# Ordering three net spin currents

An insulating antiferromagnet touches a normal metal, and its magnons are kept 10 mK hotter than the metal's electrons. Magnons then cross the interface in two branches. Each $\beta$ magnon brings spin $+\hbar$ into the metal, each $\alpha$ magnon $-\hbar$. The metal responds only to the net spin current, which isn't drawn.

**Task.** Using only the shapes of the curves:

1. Order the three temperatures by net spin current at 8 T, largest first.
2. For the winner, estimate how much net current each tesla adds.

The curves come from linear spin-wave theory, with rough parameters resembling MnF$_2$ and an interface that couples equally to both sublattices.

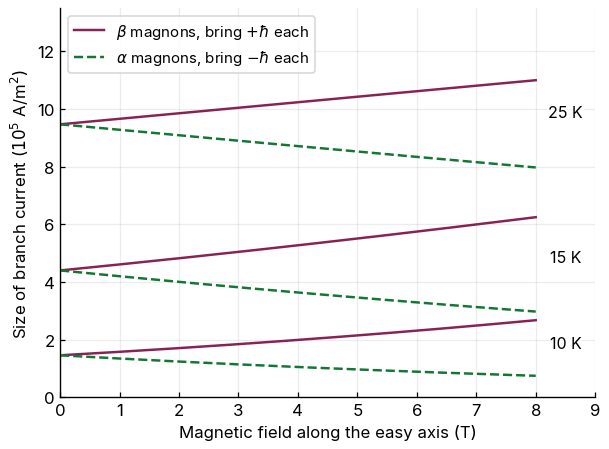

## Line of reasoning

**Find the net current.** The branches bring opposite spins, so the net current is the vertical opening between a solid curve and its dashed partner. Each pair starts from a single point at zero field: magnons are crossing, but their spins cancel.

**Compare the openings.** At the right-hand end of the 15 K pair, the curves stand near 6.2 and 3.0, an opening of about 3.2. Measure the top pair in the same way. Its curves lie much higher, yet its opening is slightly narrower. The bottom pair has the smallest opening. The order is therefore **15 K, 25 K, 10 K**.

**Estimate the slope.** At 4 T the 15 K opening is about half as wide as at 8 T, so the net current grows nearly in proportion to the field. Each tesla adds

$$\frac{3.2\times10^5\ \text{A/m}^2}{8\ \text{T}}\approx 4\times10^4\ \text{A/m}^2 .$$

The absolute size is illustrative, because it depends on the chosen temperature difference and interface coupling. Both are the same for all three pairs, so the order doesn't depend on them.

**Explain the order.** Write the net current as a product:

$$\text{net}=\text{(zero-field branch current)}\times\text{(opening relative to that current)}.$$

The first factor rises with temperature, as more magnons are thermally excited. The second falls. At 10 K the opening at 8 T is larger than the zero-field current itself; at 25 K it is only about a third of it.

The field lowers every $\beta$ energy and raises every $\alpha$ energy by the same amount. This matters greatly when modes are partly frozen out. Once $k_BT$ is well above a mode's energy, its contribution barely depends on that energy, so the two branches become nearly equal again.

From 10 to 15 K the growing branch current wins; from 15 to 25 K the shrinking imbalance wins. Somewhere between 10 and 25 K, the net current at 8 T must pass through a maximum.